Hydrogen fluoride depletion in a self-watered undercut

The etching of silicon dioxide by HF vapour,

SiO₂ + 4 HF → SiF₄ + 2 H₂O,

releases water. If the etch rate is proportional to the water concentration, and the water must escape through the channel that the etch has opened, the front accelerates as the channel lengthens. With HF taken to be in excess, the speed diverges at a finite length. We locate that assumption in the derivation, remove it, and find what becomes of the divergence.

The model

A layer of thermal oxide lies between two inert walls and is etched from an exposed edge. At time t the front has receded a distance x, with x = 0 at t = 0, and has left a straight channel of constant cross-section. The oxide contains N formula units per unit volume, and the front moves at the speed v = dx/dt. Concentrations are numbers of molecules per unit volume of gas, c for HF and w for water. The feed holds them at the positive values c₀ and w₀ at the mouth of the channel; their values at the front are c_s and w_s. Four premises are kept throughout.

(a) The reaction takes place at the front, at constant temperature. No condensate forms, the walls neither take up nor release gas, and SiF₄ has no effect on the rate.

(b) Transport is free-molecular and is described as one-dimensional diffusion. Each gas moves independently of the others, with a constant coefficient: D_F for HF and D_w for water.

(c) Transport is quasi-steady. The accumulation of gas in the channel is left out of the balances, so each flux is uniform along the channel and each concentration profile is linear.

(d) The front speed is assumed to be of first order in each of the two gases,

v = κ w_s (c_s/c₀),   (1)

where κ is the rate coefficient at the feed concentration of HF.

Per unit area and time the front releases 2Nv molecules of water and consumes 4Nv molecules of HF. Equating these rates to the diffusive fluxes gives

D_w (w_s − w₀)/x = 2Nv,   (2)

D_F (c₀ − c_s)/x = 4Nv.   (3)

Where the excess of HF enters

The assumption of excess HF consists in setting c_s = c₀ in (1) and discarding (3). Then v = κw_s, and (2) becomes w_s = w₀ + (2Nκx/D_w) w_s. Solving for w_s gives

v = κw₀/(1 − x/x*),   x* = D_w/(2Nκ).   (4)

The ratio x/x* is the gain of a feedback loop. An increment Δw of water at the front raises the speed by κΔw, and to drive the additional product out of the channel the concentration at the front must rise by a further (x/x*)Δw. The speed diverges when this gain reaches one. Integrating (4) gives x − x²/(2x*) = κw₀t, or

x = x*[1 − √(1 − t/t*)],   t* = x*/(2κw₀),   (5)

so the front reaches x* at the finite time t*.

The discarded balance shows that this solution cannot be followed all the way. Dividing (3) by (2) eliminates both v and x:

c₀ − c_s = 2(D_w/D_F)(w_s − w₀).   (6)

Whatever the rate law, a surplus of water at the front is accompanied by a proportional deficit of HF. Since c_s cannot be negative, the water concentration is bounded:

w_s ≤ w₀(1 + 1/μ),   μ = 2D_w w₀/(D_F c₀).   (7)

The solution (4) breaks this bound beyond x = x*/(1 + μ), which is short of x* for every positive μ. The parameter μ measures the departure from excess HF. We take μ < 1, and a feed with trace water corresponds to μ ≪ 1.

The first correction

Introduce the scaled length, speed, time and water surplus

ξ = x/x*,   u = v/(κw₀),   τ = κw₀t/x* = t/(2t*),   y = (w_s − w₀)/w₀,

so that u = dξ/dτ. Equation (2) becomes y = ξu, and (6) becomes c_s/c₀ = 1 − μy. The rate law (1) now reads

u = (1 + y)(1 − μy).   (8)

Substituting y = ξu gives a quadratic for the speed,

μξ²u² + [1 − (1 − μ)ξ]u − 1 = 0,   (9)

which after division by u can be written

1/u = 1 − ξ + μξ(1 + ξu).   (10)

For μ = 0 we recover (4) in the form u₀ = 1/(1 − ξ). To first order in μ, at fixed ξ < 1, we may put u₀ in the last term of (10). Since 1 + ξu₀ = 1/(1 − ξ), that term becomes μξ/(1 − ξ), and

u = u₀[1 − δ + O(μ²)],   δ = μξ/(1 − ξ)².   (11)

This is the first correction. It lowers the speed, and it is the product of two factors. The first, μξ/(1 − ξ), is the fractional deficit of HF at the front. The second, 1/(1 − ξ), is the amplification by the feedback loop: a front slowed by lack of HF makes less water and is thereby slowed further.

The same steps give a bound. For 0 < ξ < 1 the last term of (10) is positive, so u < u₀. Replacing u by u₀ in that term therefore overestimates 1/u, and

u₀/(1 + δ) < u < u₀.   (12)

The fraction by which the speed falls short of (4) is thus less than δ.

The time needed to reach a given length is the integral of 1/u over ξ. To first order,

τ = ξ − ξ²/2 + μ[−ln(1 − ξ) − ξ] + O(μ²).   (13)

The correction to the time grows logarithmically as ξ approaches 1, whereas the relative correction to the speed grows as an inverse square.

The reaction order in HF enters (11) and (13) through a single factor. If c_s/c₀ in (1) is replaced by (c_s/c₀)ⁿ, the last factor of (8) becomes 1 − nμy + O(μ²), and (11) and (13) hold with nμ in place of μ. We continue with n = 1.

The neighbourhood of x*

The expansion (11) requires δ ≪ 1, which near x* means 1 − ξ ≫ √μ. Closer to x* we need the positive root of (9),

u = 2/[b + √(b² + 4μξ²)],   b = 1 − (1 − μ)ξ,   (14)

which is finite at every length. To see its form near x*, put 1 − ξ = σ√μ and u = U/√μ, and let μ tend to zero at fixed σ. Equation (9) reduces to U² + σU − 1 = 0, so that

U = [√(σ² + 4) − σ]/2.   (15)

For large positive σ this tends to 1/σ, which is the law (4). The divergence is rounded off over a distance of order x*√μ.

At x* itself, (9) gives μu*(1 + u*) = 1 for the scaled speed u*, and hence

u* = [√(1 + 4/μ) − 1]/2 = 1/√μ − 1/2 + O(√μ).   (16)

The fractional deficit of HF at that point is μu* ≈ √μ. A deficit that vanishes with μ is therefore enough to make the speed finite.

The arrival time

Equation (13) cannot be used at ξ = 1, but the time can be found in closed form with y as the variable. By (8), the length is ξ = y/[(1 + y)(1 − μy)]. Its derivative, dξ/dy = (1 + μy²)/u², is positive, so ξ runs from 0 to infinity as y runs from 0 to 1/μ. Writing dτ = dξ/u = d(ξ²)/(2y) and integrating by parts gives

2τ = y/u² + ∫₀ʸ dy′/u(y′)².

The integral follows on squaring the partial fractions

1/u = [1/(1 + y) + μ/(1 − μy)]/(1 + μ)

and using them once more for the cross term. The result is

t/t* = y/u² + [y/(1 + y) + μ²y/(1 − μy)]/(1 + μ)² + [2μ/(1 + μ)³] ln[(1 + y)/(1 − μy)].   (17)

At x* we have y = u = u*. The relation μu*(1 + u*) = 1 gives 1/u* + u*/(1 + u*) = 1 + μ. To order μ, the factor (1 + μ)⁻² subtracts 2μ from this sum. The term containing μ² is of order μ^(3/2), and the logarithm equals ½ ln(1/μ) + O(√μ). Collecting these contributions,

t(x*)/t* = 1 + μ[ln(1/μ) − 1] + O(μ^(3/2)).   (18)

The arrival time thus tends to t* as μ tends to zero, with a relative delay of order μ ln(1/μ).

Beyond x*

The front now passes x* and continues. With depletion, the coefficient of w_s in the rate law is κc_s/c₀, and the gain of the water loop is ξc_s/c₀. By (8) and y = ξu this equals y/(1 + y), which is below one at every length. For fixed ξ > 1 and μ tending to zero, y grows without limit and the gain tends to one, so that c_s/c₀ tends to x*/x. Inserting this in (3) gives

v ≈ [D_F c₀/(4Nx)](1 − x*/x).   (19)

For x ≫ x* the speed is set by the supply of HF and falls as 1/x.

Between the acceleration and this decline lies a maximum. The right side of (8) is a parabola in y with its vertex at y = (1 − μ)/(2μ), from which

v_max = κw₀(1 + μ)²/(4μ),   x_max = 2x*(1 − μ)/(1 + μ)².   (20)

For small μ the maximum lies near 2x* and has the height D_F c₀/(16Nx*). At fixed c₀, and to leading order in μ, the initial speed is therefore proportional to w₀, the speed at x* is proportional to √w₀, and the greatest speed is independent of w₀.

Size of the correction in an oxide channel

Consider a feed at 330 K with partial pressures of 1000 Pa of HF and 1 Pa of water, both treated as ideal gases of single molecules. Then c₀ = 2.19 × 10¹⁷ cm⁻³ and w₀ = 2.19 × 10¹⁴ cm⁻³. For a model of the thermal oxide and its channel we assume N = 2 × 10²² cm⁻³, D_w = 0.05 cm²/s and κ = 10⁻²¹ cm⁴/s. All the figures that follow belong to this model.

We also assume that the walls scatter both gases in the same way, so that the free-molecular diffusion coefficients are proportional to the thermal speeds. With molecular masses of 18 amu for water and 20 amu for HF, D_w/D_F is the square root of the inverse mass ratio, 1.05. Then

μ = 0.00211,   √μ = 0.0459.

The relative corrections depend on μ and ξ alone. The assumed N, D_w and κ set the scales, which are an initial speed κw₀ = 2.19 nm/s, a length x* = 12.5 μm and a time t* = 2848 s. The table compares the three expressions for the scaled speed u; the HF deficit is μξu, with u from (14).

x/x* | HF deficit (%) | u, excess HF (4) | u, first order (11) | u, full root (14)
0.5 | 0.210 | 2.00 | 1.99 | 1.99
0.8 | 0.810 | 5.00 | 4.79 | 4.80
0.9 | 1.63 | 10.00 | 8.10 | 8.58
0.95 | 2.61 | 20.00 | 3.98 | 13.02
1 | 4.49 | diverges | diverges | 21.29

Halfway to x* the first correction is δ = 0.42%. It reaches 10% at x = 0.865 x*, or 10.8 μm, and by (12) the speed falls short of (4) by less than this fraction at all shorter lengths. At x = 0.95 x* it has grown to δ = 0.80, and the first-order expression no longer follows the full root. At x* a deficit of 4.5% in HF holds the speed to 46.7 nm/s.

The arrival time changes much less than the speed. Equation (17) gives a delay at x* of 32 s, which is 1.14% of t*; the expansion (18) gives 1.09%. The front then needs a further 71 s to reach x_max = 24.8 μm, where its speed peaks at 261 nm/s.

The corrected solution can also be checked against premise (c) at x*, where the original one changed infinitely fast. The relative rate of change of the speed is d(ln v)/dt = dv/dx. Equation (15) has the slope dU/dσ = −1/2 at σ = 0, so to leading order dv/dx = κw₀/(2μx*). Multiplying this rate by the diffusion time x*²/D_F of the slower gas gives c₀/(8N) = 1.4 × 10⁻⁶. The profiles thus relax in a small fraction of the time over which the speed changes, as (c) requires.

For this feed the excess-HF result gives the time at which the front passes x* with an error of 1.1% of t*. The length x* marks the change from an etch limited by water to one limited by the supply of HF, and the divergence is replaced by a rise of the speed to 119 times its initial value.

The plot below shows the speed from the full root (14) against the channel length for this feed, with 1 Pa of water, and for feeds with 0.1 Pa and 10 Pa, the HF pressure being held at 1000 Pa and the other parameters unchanged. In a short channel the speed is proportional to the water pressure, and the drier the feed, the more sharply it rises near x*. Beyond x* the three curves draw together as the supply of HF takes control, pass through nearly the same maximum of about 260 nm/s close to 2x*, and then decline.

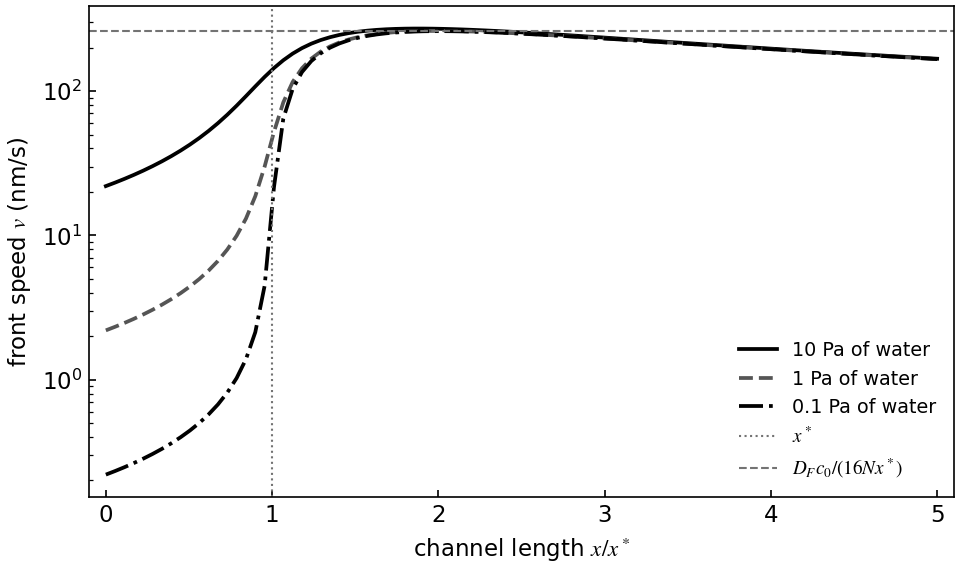

